Dear Marta,

When a system is carried from one equilibrium state to another in N stages, the entropy it produces has a floor, L²/(2N), to leading order in 1/N. Here L is a length measured along the path with the second derivatives of the entropy. I derive this floor below with its remainder, then the corresponding floor εL²/τ for a process of duration τ, and finally apply the staged result to your isothermal compression of nitrogen.

1. Premises

(a) The system has an entropy S(X), where X = (X_1, ..., X_m) are the extensive variables it can exchange with its surroundings, such as energy U and volume V. The mole numbers are fixed. S is three times continuously differentiable near the path, and its matrix of second derivatives S_ij = ∂²S/∂X_i∂X_j is negative definite there.

(b) The conjugate intensities are Y_i = ∂S/∂X_i. For X = (U, V) they are 1/T and P/T, by the fundamental relation dS = dU/T + P dV/T.

(c) In stage k the system starts in equilibrium at X_(k−1). It is put in contact with surroundings whose intensities are held at Y_i(X_k), and it equilibrates with them at X_k. The surroundings are so large that their intensities do not change during the exchange. All the states X_0, X_1, ..., X_N lie, in this order, on one given smooth path.

Fixing the mole numbers matters in (a). If every extensive variable were free, S would be homogeneous of degree one, each Y_i would be unchanged by a common scaling of all the variables, and the matrix S_ij would have a zero eigenvalue.

2. The length

Write g_ij = −S_ij. By premise (a) this matrix is positive definite, so

dL² = Σ_ij g_ij dX_i dX_j

defines a length. Its square has the unit of entropy. Let ℓ be the length covered from the start of the path, running from 0 to L, and describe the path by X(ℓ), taken to be twice continuously differentiable. A prime denotes d/dℓ. Dividing the definition by dℓ² gives, at every point,

Σ_ij g_ij X_i′ X_j′ = 1.   (1)

Stage k runs from ℓ_(k−1) to ℓ_k and has length a_k = ℓ_k − ℓ_(k−1). The a_k add up to L.

3. Entropy produced in one stage

The system's entropy changes by S(X_k) − S(X_(k−1)). The surroundings give up what the system takes in, at fixed intensities, so their entropy changes by −Σ_i Y_i(X_k) [X_i(ℓ_k) − X_i(ℓ_(k−1))]. The entropy produced is the sum:

σ_k = S(X_k) − S(X_(k−1)) − Σ_i Y_i(X_k) [X_i(ℓ_k) − X_i(ℓ_(k−1))].   (2)

Entropy is a function of state, so the first difference can be evaluated along the given path, whatever the system does in between. It equals the integral of Σ_i Y_i(X(s)) X_i′(s) over s from ℓ_(k−1) to ℓ_k. The last term in (2) is the same integral with Y_i held at its final value. Hence

σ_k = ∫ ds Σ_i [Y_i(X(s)) − Y_i(X(ℓ_k))] X_i′(s),   s from ℓ_(k−1) to ℓ_k.

The bracket is minus the change of Y_i between s and ℓ_k. Since dY_i/du = Σ_j S_ij X_j′ = −Σ_j g_ij X_j′ along the path, the bracket equals the integral of Σ_j g_ij(X(u)) X_j′(u) over u from s to ℓ_k. Therefore

σ_k = ∫ ds ∫ du h(s,u),   ℓ_(k−1) ≤ s ≤ u ≤ ℓ_k,   (3)

with h(s,u) = Σ_ij X_i′(s) g_ij(X(u)) X_j′(u).

No approximation has been made so far.

4. Short stages

By equation (1), h(u,u) = 1. To see how far h departs from 1 when s and u differ, write X_i′(s) = X_i′(u) − ∫ X_i″(v) dv, with v from s to u. Inserting this in h gives

|h(s,u) − 1| ≤ C (u − s),

where C is the largest value of |Σ_ij X_i″(v) g_ij(X(u)) X_j′(u)| for 0 ≤ v ≤ u ≤ L. This maximum exists because the functions are continuous on a closed, bounded range.

Over the triangle in (3), the integral of 1 is a_k²/2 and the integral of u − s is a_k³/6. So

a_k²/2 − C a_k³/6 ≤ σ_k ≤ a_k²/2 + C a_k³/6.   (4)

The leading term is half the squared length of the stage. The factor 1/2 arises because the mismatch in intensity between system and surroundings falls to zero along the stage.

5. The sum over stages

Let σ be the total of the σ_k. Its leading part is half the sum of the a_k². With the mean stage length L/N, expanding the square gives the identity

½ Σ_k a_k² = L²/(2N) + ½ Σ_k (a_k − L/N)².   (5)

The last term is never negative, and it vanishes when all the stages have equal length. This already identifies the best spacing at leading order.

To carry the remainder along, consider f(a) = a²/2 − C a³/6. Its second derivative is 1 − C a, so f is convex for 0 ≤ a ≤ 1/C (for all a ≥ 0 if C = 0). Suppose every stage satisfies C a_k ≤ 1. Jensen's inequality then says that the sum of f(a_k) is at least N f(L/N), and with the left side of (4),

σ ≥ L²/(2N) − C L³/(6N²).   (6)

For stages of equal length, a_k = L/N, summing both sides of (4) gives

|σ − L²/(2N)| ≤ C L³/(6N²).   (7)

This is the staged result. As N grows on a fixed path, Nσ tends to L²/2 for equal lengths, and no other sequence of spacings satisfying C a_k ≤ 1 can bring Nσ to a lower limit. The floor L²/(2N) therefore holds to leading order in 1/N. At finite N the remainder in (6) can be dropped if h(s,u) is at least 1 whenever u ≥ s, since (3) then gives σ_k ≥ a_k²/2. For your compression this is so, as section 7 shows.

6. The same length with a clock

Now let the surroundings change continuously for a time τ. The premises are these. At each instant the system has the entropy S(X) of its current X. The surroundings have the intensities Y_i(X_e), where X_e is the state the system would have in equilibrium with them. The system relaxes toward that state with one constant relaxation time ε for all its variables:

dX_i/dt = (X_e,i − X_i)/ε.

At t = τ the system has reached the end of the path, the surroundings are set to match it, and the exchange stops.

The entropy balance behind (2), taken per unit time, gives

dσ/dt = Σ_i [Y_i(X) − Y_i(X_e)] dX_i/dt.   (8)

The relaxation law says X_e = X + ε dX/dt. Taylor's theorem gives Y_i(X) − Y_i(X_e) = ε Σ_j g_ij dX_j/dt, plus a remainder of second order in ε dX/dt. Hence the leading part of the rate is

dσ/dt = ε Σ_ij g_ij (dX_i/dt)(dX_j/dt) = ε (dℓ/dt)².

To control the remainder, fix the shape of the schedule: ℓ = φ(t/τ), where φ is continuously differentiable and rises from 0 to L. Then dX/dt is at most a constant times 1/τ. The remainder in dσ/dt is at most a constant times ε²/τ³, and its integral over the duration τ is at most K ε²/τ², with K independent of ε and τ once ε/τ is small enough for X_e to stay in the region of premise (a).

The Cauchy–Schwarz inequality gives L² = (∫ (dℓ/dt) dt)² ≤ τ ∫ (dℓ/dt)² dt. Therefore

σ ≥ ε L²/τ − K ε²/τ².   (9)

The leading term is reached when dℓ/dt is constant, that is, at constant thermodynamic speed. There is no factor 1/2 here, because the surroundings keep moving ahead of the system and the mismatch does not close. The two floors coincide when N = τ/(2ε), so in this comparison one stage counts as two relaxation times.

7. Isothermal compression of an ideal gas

Treat the nitrogen as an ideal gas: n moles, PV = nRT, an energy that depends on T alone, and a positive heat capacity C_V. The surroundings are a heat bath at temperature T and a piston loaded with a constant pressure in each stage. In stage k the load is raised at once from P_(k−1) to P_k, and the gas comes to rest at P_k and T.

The intensity conjugate to volume is P/T = nR/V. It does not depend on U, so the mixed second derivative of S vanishes and ∂²S/∂V² = −nR/V². The remaining one, ∂²S/∂U² = −1/(C_V T²), is negative, so premise (a) holds. On an isotherm dU = 0, which leaves dL = √(nR) |dV|/V. Because V is inversely proportional to P at fixed T,

L = √(nR) ln(P2/P1),   (10)

where P1 is the initial and P2 the final pressure.

In terms of length, the volume during compression is V = V1 exp(−ℓ/√(nR)), with V1 the initial volume. Inserting this in the definition of h gives

h(s,u) = V(s)/V(u) = exp[(u − s)/√(nR)].

This is at least 1 whenever u ≥ s. Equation (3) then gives σ_k ≥ a_k²/2 with no remainder, and with (5) we obtain, for every N and every spacing of the stages,

σ ≥ L²/(2N)   (ideal gas, isothermal compression).   (11)

The integral (3) can also be done in closed form. With x_k = ln(P_k/P_(k−1)) = a_k/√(nR),

σ_k = nR (exp(x_k) − 1 − x_k).   (12)

The first law confirms this independently. The piston does the work P_k (V_(k−1) − V_k) = nRT (P_k/P_(k−1) − 1) on the gas. The energy of the gas is the same at both ends of the stage, so this work leaves as heat and raises the entropy of the bath by nR (P_k/P_(k−1) − 1). The entropy of the gas falls by nR ln(P_k/P_(k−1)). The sum is (12).

The function exp(x) − 1 − x is convex, and the x_k add up to ln(P2/P1). By Jensen's inequality the smallest total at given N is therefore reached for equal x_k, that is, for equal pressure ratios:

σ_eq = N nR [(P2/P1)^(1/N) − 1 − ln(P2/P1)/N].   (13)

Equal lengths are thus the best spacing at any N here, and not just to leading order.

The direction of the process matters. Taylor's theorem gives exp(x) − 1 − x = x²/2 + exp(ξ) x³/6 with ξ between 0 and x. For x > 0 the production lies above x²/2, in agreement with (11). For an expansion x is negative, and the production lies below x²/2. An expansion in N stages of equal length therefore produces less than L²/(2N), which is why the general statement (6) must carry its remainder.

The timed version can be checked on the same gas. Let the volume shrink at the constant relative rate w = ln(P2/P1)/τ, with εw < 1. The relaxation law gives the surroundings the equilibrium volume V(1 − εw), and (8) gives dσ/dt = nR ε w²/(1 − εw). Over the duration τ this amounts to

σ = (ε L²/τ)/(1 − εw),

which lies above ε L²/τ and approaches it as ε/τ goes to zero.

8. Your compression in numbers

Take 1 mol of nitrogen at 300 K, compressed from 100 kPa to 800 kPa in 6 stages. Equation (10) gives

L = 6.00 (J/K)^(1/2), so L² = 36.0 J/K.

The floor (11) is

L²/(2N) = 3.00 J/K.

With equal stages, each raising the pressure by the factor 1.41, equation (13) gives

σ_eq = 3.37 J/K,

which is 1.13 times the floor.

To express this as work, add up the first-law balance of section 7 over all the stages. The total work W on the gas satisfies σ = W/T − nR ln(P2/P1), so Tσ = W − W_rev, where W_rev = nRT ln(P2/P1) is the work of the reversible compression. Here W = 6.20 kJ and W_rev = 5.19 kJ. The excess is 1.01 kJ, and the floor on that excess, T L²/(2N), is 0.899 kJ.

Suppose you raise the load by equal pressure increments instead, with the same end points and the same number of stages. Adding up (12) then gives σ = 5.08 J/K, or 1.51 times the value for equal ratios. The first increment multiplies the pressure by 2.17, the last by 1.17, so the early stages are long and the late ones short in the length that counts. For this compression, then, space the loads evenly in ln P.

The entropy produced, σ, is plotted against the number of stages N for 1 mol of nitrogen compressed from 100 kPa to 800 kPa, with curves drawn through the whole values of N. With equal pressure ratios it closes in on the floor L²/(2N) as N grows. With equal pressure increments it starts from the same value at N = 1 but stays clearly above the floor.

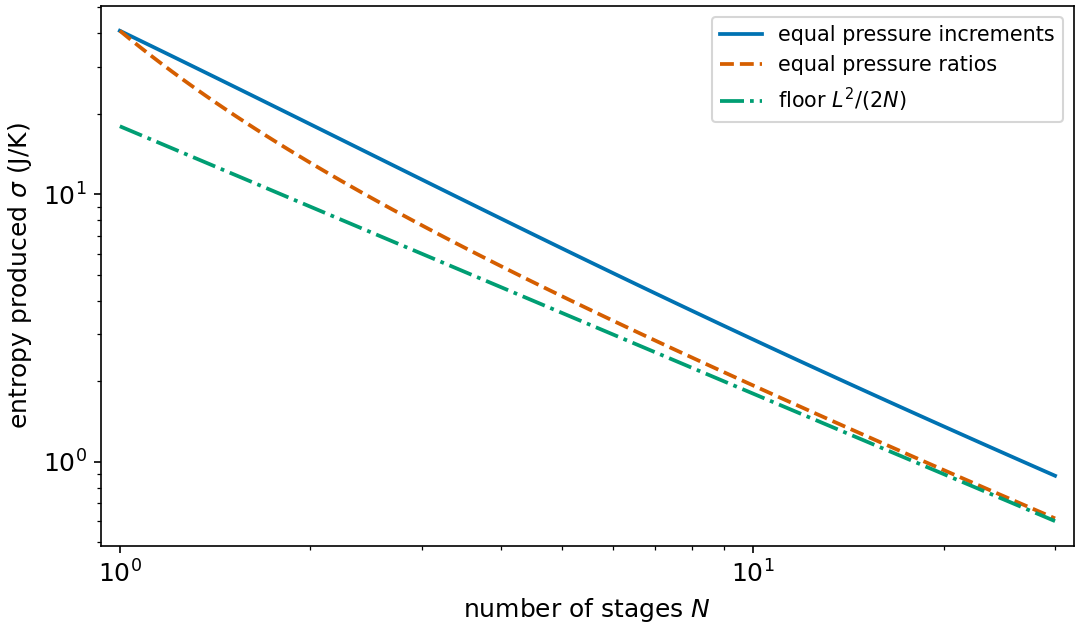

